# How much tension can coalescing islands lock into a film?

A vapour-deposited film often begins as separate islands. When neighbouring side walls snap together, two free surfaces become one grain boundary. The energy set free can pay for stretching the islands, and the stretched film is left in tension. The six problems below turn this into a bound on the mean stress and apply it to a model gold film on oxidised silicon. Each solution follows its problem directly; cover it until you have made your prediction.

**Conventions.** Tension is positive. The islands are linear elastic and isotropic, with Young's modulus $E$ and Poisson ratio $\nu$, where $0<\nu<1/2$. They have vertical walls, height $h$ and half-width $a$, which is called the island radius. Before contact they are free of stress, and a gap $\Delta\ll a$ separates neighbouring walls. A free surface costs $\gamma_s$ per area and a grain boundary costs $\gamma_{gb}$ per area. Closing one unit of boundary area therefore releases

$$\Gamma = 2\gamma_s-\gamma_{gb},\qquad \Gamma>0 .$$

Temperature is constant, no external work is done, and the energies of the top surface and of the base are taken as unchanged by closure. Elastic energy means elastic free energy, so closure requires that the sum of elastic and interface energy does not rise.

## Problem 1. The elastic price of one closed gap

Take long parallel strips of width $2a$. The substrate is rigid. It pins each strip along its centre line and lets the rest of the base glide without friction. Every gap $\Delta$ closes. Find the stress across the strips and the elastic energy per unit area of new boundary.

**Stop and predict.** The strip is stretched in width but cannot shorten along its length. Is the stress $E\varepsilon$, or larger?

### Solution

Each wall moves outward by $\Delta/2$ from a centre line at distance $a$. The strain across the strip is

$$\varepsilon=\frac{\Delta/2}{a}=\frac{\Delta}{2a}.$$

Let $x$ point across the strip, $y$ along it and $z$ upward. The pinned line fixes $\varepsilon_{yy}=0$; the free top and gliding base give $\sigma_{zz}=0$. Hooke's law along $y$ reads

$$0=\frac{\sigma_{yy}-\nu\sigma_{xx}}{E}\quad\Rightarrow\quad \sigma_{yy}=\nu\sigma_{xx}.$$

Put this into Hooke's law along $x$:

$$\varepsilon=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E}=\frac{1-\nu^2}{E}\,\sigma_{xx}
\quad\Rightarrow\quad \sigma_{xx}=\frac{E\,\varepsilon}{1-\nu^2}.$$

The stress is larger than $E\varepsilon$, because the blocked contraction stiffens the strip.

The stress along $y$ does no work, since $\varepsilon_{yy}=0$. The energy per volume is therefore $\sigma_{xx}\varepsilon/2$. There is one boundary per strip, so a unit area of boundary goes with a volume $2a$:

$$u=2a\cdot\frac{E\varepsilon^2}{2(1-\nu^2)}=\frac{E\,a\,\varepsilon^2}{1-\nu^2}=\frac{E\,\Delta^2}{4a(1-\nu^2)}.$$

## Problem 2. Zipping as a crack that runs backwards

Let the boundaries between the strips be closed up to some position along $y$ and open beyond it. Find the largest gap that the closing front can cross without raising the energy.

**Stop and predict.** If the island radius becomes four times as large, does the largest gap stay the same, double, or grow fourfold?

### Solution

The front is the tip of a crack. Far behind it the strips carry the uniform strain of Problem 1; far ahead they carry none. Because the strips are long and uniform, an advance of the front carries its local stress field along unchanged. The net effect is to turn open, unstrained strip into closed, strained strip.

Per unit of newly closed boundary area the energy changes by

$$u-\Gamma=\frac{E\,a\,\varepsilon^2}{1-\nu^2}-\Gamma .$$

Read in the opening direction, this is Griffith's balance: an advancing crack would release $u$ and pay $\Gamma$. Closure needs the opposite inequality, $u\le\Gamma$. The threshold strain and gap are

$$\varepsilon_m=\left[\frac{(1-\nu^2)\,\Gamma}{E\,a}\right]^{1/2},\qquad
\Delta_m=2a\,\varepsilon_m=2\left[\frac{(1-\nu^2)\,\Gamma\,a}{E}\right]^{1/2}.$$

The largest gap grows as $\sqrt a$, so a fourfold radius doubles it. The strain falls as $1/\sqrt a$, because the gap is shared over a width that grows faster than the gap does.

The height $h$ has dropped out. Both the released interface energy and the stored elastic energy are proportional to it.

## Problem 3. From strips to a film

A film of compact islands has boundaries in more than one in-plane direction. Give it the threshold strain $\varepsilon_m$ of the strips in both in-plane directions, and find the stress.

**Stop and predict.** The strip already carried a stress along $y$ because its length was held fixed. If it is now also stretched along $y$, does $\sigma_{xx}$ rise or fall?

### Solution

With $\sigma_{xx}=\sigma_{yy}=\sigma$ and $\sigma_{zz}=0$, Hooke's law gives

$$\varepsilon=\frac{\sigma-\nu\sigma}{E}\quad\Rightarrow\quad\sigma=\frac{E}{1-\nu}\,\varepsilon .$$

Compared with $E\varepsilon/(1-\nu^2)$ for the strip, the stress has risen by the factor $1+\nu$. Now insert $\varepsilon_m$:

$$\sigma=\frac{E}{1-\nu}\left[\frac{(1-\nu)(1+\nu)\,\Gamma}{E\,a}\right]^{1/2}.$$

Taking the prefactor under the root leaves one power of $1-\nu$ in the denominator:

$$\boxed{\;\sigma_{NC}=\left[\frac{1+\nu}{1-\nu}\;\frac{E\,(2\gamma_s-\gamma_{gb})}{a}\right]^{1/2}\;}$$

This is the Nix–Clemens stress. Its construction has two parts: the strain comes from closing strips, and the stress comes from applying that strain in two directions. The energy balance has so far been checked for the first part alone. The next problem checks the film.

## Problem 4. Why it is an upper bound

Let the islands be equal regular polygons that tile the plane, such as squares or hexagons, with inscribed radius $a$. The stress may now vary from point to point, the base may stick, and the substrate may deform. Keep $\sigma_{zz}=0$. Show that the mean in-plane stress cannot exceed $\sigma_{NC}$.

**Stop and predict.** For a given mean stress, which costs less elastic energy: an even stress or an uneven one?

### Solution

**Energy released.** A polygon with perimeter $p$ and inscribed radius $a$ has area $pa/2$. Its walls have area $ph$, and two islands share each boundary. The boundary area per island is thus $ph/2$, and the volume per island is $pah/2$. The released energy per volume of film is

$$\frac{(ph/2)\,\Gamma}{pah/2}=\frac{\Gamma}{a}.$$

**Energy stored.** At each point write the in-plane normal stresses as $\sigma_{xx}=s+d$ and $\sigma_{yy}=s-d$. Their energy density is

$$w=\frac{\sigma_{xx}^2+\sigma_{yy}^2-2\nu\,\sigma_{xx}\sigma_{yy}}{2E}
=\frac{(1-\nu)\,s^2+(1+\nu)\,d^2}{E}\;\ge\;\frac{1-\nu}{E}\,s^2 .$$

Shear stresses add a non-negative energy, and so does a deformed substrate. Neither can weaken this lower limit.

**Averaging.** Let angle brackets denote the mean over the film volume. Since

$$\langle s^2\rangle=\langle s\rangle^2+\big\langle (s-\langle s\rangle)^2\big\rangle\ge\langle s\rangle^2,$$

an uneven stress costs more than an even one with the same mean. The stored energy cannot exceed the released energy, so

$$\frac{1-\nu}{E}\,\langle s\rangle^2\le\frac{\Gamma}{a}
\quad\Rightarrow\quad
\langle s\rangle\le\sigma_B=\left[\frac{E\,\Gamma}{(1-\nu)\,a}\right]^{1/2}.$$

**Comparison.** The two stresses are related by

$$\sigma_{NC}=\sqrt{1+\nu}\;\sigma_B .$$

For $\nu>0$ this gives $\langle s\rangle\le\sigma_B<\sigma_{NC}$. The Nix–Clemens stress is an upper bound, and under these premises the film cannot reach it. An even equibiaxial stress $\sigma_{NC}$ would store

$$\frac{1-\nu}{E}\,\sigma_{NC}^2=(1+\nu)\frac{\Gamma}{a}$$

per volume, which is $1+\nu$ times the energy that closure supplies. The energy budget of the whole film gives the tighter bound $\sigma_B$.

## Problem 5. The Hoffman estimate and what it can afford

Hoffman's estimate starts from a known gap instead of an energy. Return to polygonal islands pinned at their centres on a rigid, gliding base, and let every gap $\Delta$ close. Find the stress, compare it with $\sigma_{NC}$, and find the radii for which the film's energy budget permits closure.

**Stop and predict.** At fixed $\Delta$, which falls faster as the islands grow: the Hoffman stress or the Nix–Clemens bound?

### Solution

Each wall moves from distance $a$ to distance $a+\Delta/2$. The strain is $\Delta/(2a)$ in both in-plane directions, and the biaxial Hooke law of Problem 3 gives

$$\sigma_H=\frac{E}{1-\nu}\,\frac{\Delta}{2a}.$$

This falls as $1/a$, faster than the $1/\sqrt a$ of the bound. Since $\sigma_{NC}$ is the same expression with $\Delta_m$ in place of $\Delta$,

$$\frac{\sigma_H}{\sigma_{NC}}=\frac{\Delta}{\Delta_m}.$$

The estimate and the bound answer different questions. The first gives the stress if a stated gap closes; the second limits the stress that interface energy can pay for.

The film can afford the closure if $\sigma_H\le\sigma_B$. Squaring both sides gives

$$\frac{E^2\Delta^2}{4(1-\nu)^2a^2}\le\frac{E\,\Gamma}{(1-\nu)\,a}
\quad\Rightarrow\quad
a\ge a_{\min}=\frac{E\,\Delta^2}{4(1-\nu)\,\Gamma}.$$

Islands smaller than $a_{\min}$ would need more elastic energy than their walls can release. The share of the released energy that a permitted closure stores in the film is $(\sigma_H/\sigma_B)^2$, which equals $a_{\min}/a$.

## Problem 6. Gold on oxidised silicon

Apply the results to a gold film whose islands have radii of 5, 10 and 20 nm. The room-temperature elastic constants of gold, compiled by Blaschke, are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa. The model assumes $\gamma_s=$ 1.5 J/m², $\gamma_{gb}=$ 0.4 J/m² and, for the Hoffman estimate, a gap $\Delta=$ 0.2 nm.

**Stop and predict.** Which elastic constants of the silicon or its oxide will you need?

### Solution

None. Where the substrate is taken as rigid, the oxidised wafer is a support that sets the spacing of the islands. In Problem 4 its elastic energy can lower the attainable stress but cannot raise the bound.

**Step 1: an isotropic solid.** The formulas need $E$ and $\nu$, while a gold crystal has three elastic constants. Model the film as an isotropic aggregate of randomly oriented grains. Its bulk modulus is

$$\kappa=\frac{C_{11}+2C_{12}}{3}.$$

The Voigt average takes the strain as uniform, and the Reuss average takes the stress as uniform. Their shear moduli are

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
G_R=\frac{5\,(C_{11}-C_{12})\,C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

These give $G_V=$ 31.1 GPa and $G_R=$ 24.1 GPa. The model uses Hill's mean, $G=(G_V+G_R)/2=$ 27.6 GPa, together with $\kappa=$ 173 GPa. The isotropic relations then yield

$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)},$$

so $E=$ 78.6 GPa and $\nu=$ 0.424.

**Step 2: the energy released.** With the assumed interface energies, $\Gamma=2\gamma_s-\gamma_{gb}=$ 2.60 J/m².

**Step 3: the stresses.** Insert these values into the formulas for $\sigma_{NC}$, $\sigma_B$, $\sigma_H$ and $\Delta_m$.

| $a$ (nm) | $\sigma_{NC}$ (GPa) | $\sigma_B$ (GPa) | $\sigma_H$ (GPa) | $\Delta_m$ (nm) |
|---|---|---|---|---|
| 5 | 10.1 | 8.43 | 2.73 | 0.736 |
| 10 | 7.11 | 5.96 | 1.37 | 1.04 |
| 20 | 5.03 | 4.21 | 0.683 | 1.47 |

From the first row to the last the radius grows fourfold. The bound $\sigma_{NC}$ halves, while the Hoffman stress falls to a quarter.

**Step 4: read the result.** For $a=$ 10 nm the Nix–Clemens bound is 7.11 GPa. It corresponds to an in-plane strain of 5.21 %, and the number rests on linear elasticity up to that strain. The budget of the whole film lowers the limit to 5.96 GPa.

Closing the assumed gap gives 1.37 GPa, which lies below both limits. This closure stores 5.25 % of the released interface energy in the film. The smallest radius that can afford the same gap is $a_{\min}=$ 0.525 nm, and all three radii in the table exceed it.

The Hoffman stress $\sigma_H$ is compared here with the two limits $\sigma_{NC}$ and $\sigma_B$ as the island radius varies, with the gap held at 0.2 nm, $\Gamma$ at 2.60 J/m² and the elastic constants at their values from Step 1. On logarithmic axes the two limits run parallel, while $\sigma_H$ falls more steeply and crosses $\sigma_B$ at $a_{\min}$. To the right of that crossing the film can afford to close the gap; to the left it cannot.

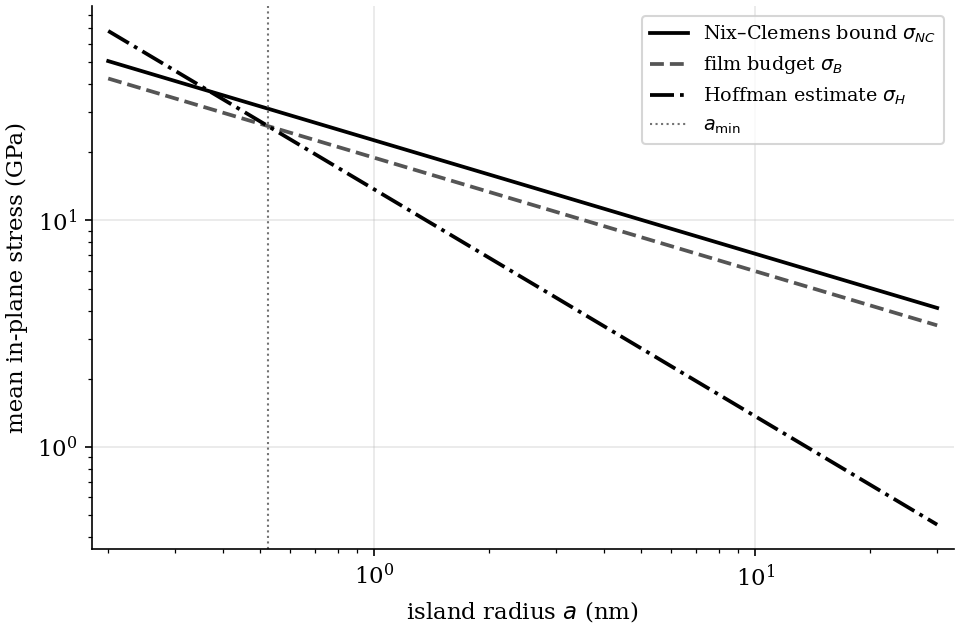

**Stop and predict.** Suppose $\Gamma$ were doubled at fixed radius and gap. Which columns of the table would change?

The columns $\sigma_{NC}$, $\sigma_B$ and $\Delta_m$ would each grow by $\sqrt2$. The column $\sigma_H$ would stay as it is, because its strain, $\Delta/(2a)$, does not contain $\Gamma$. The stresses in the table belong to the model film: they combine compiled elastic constants of gold with assumed interface energies and an assumed gap.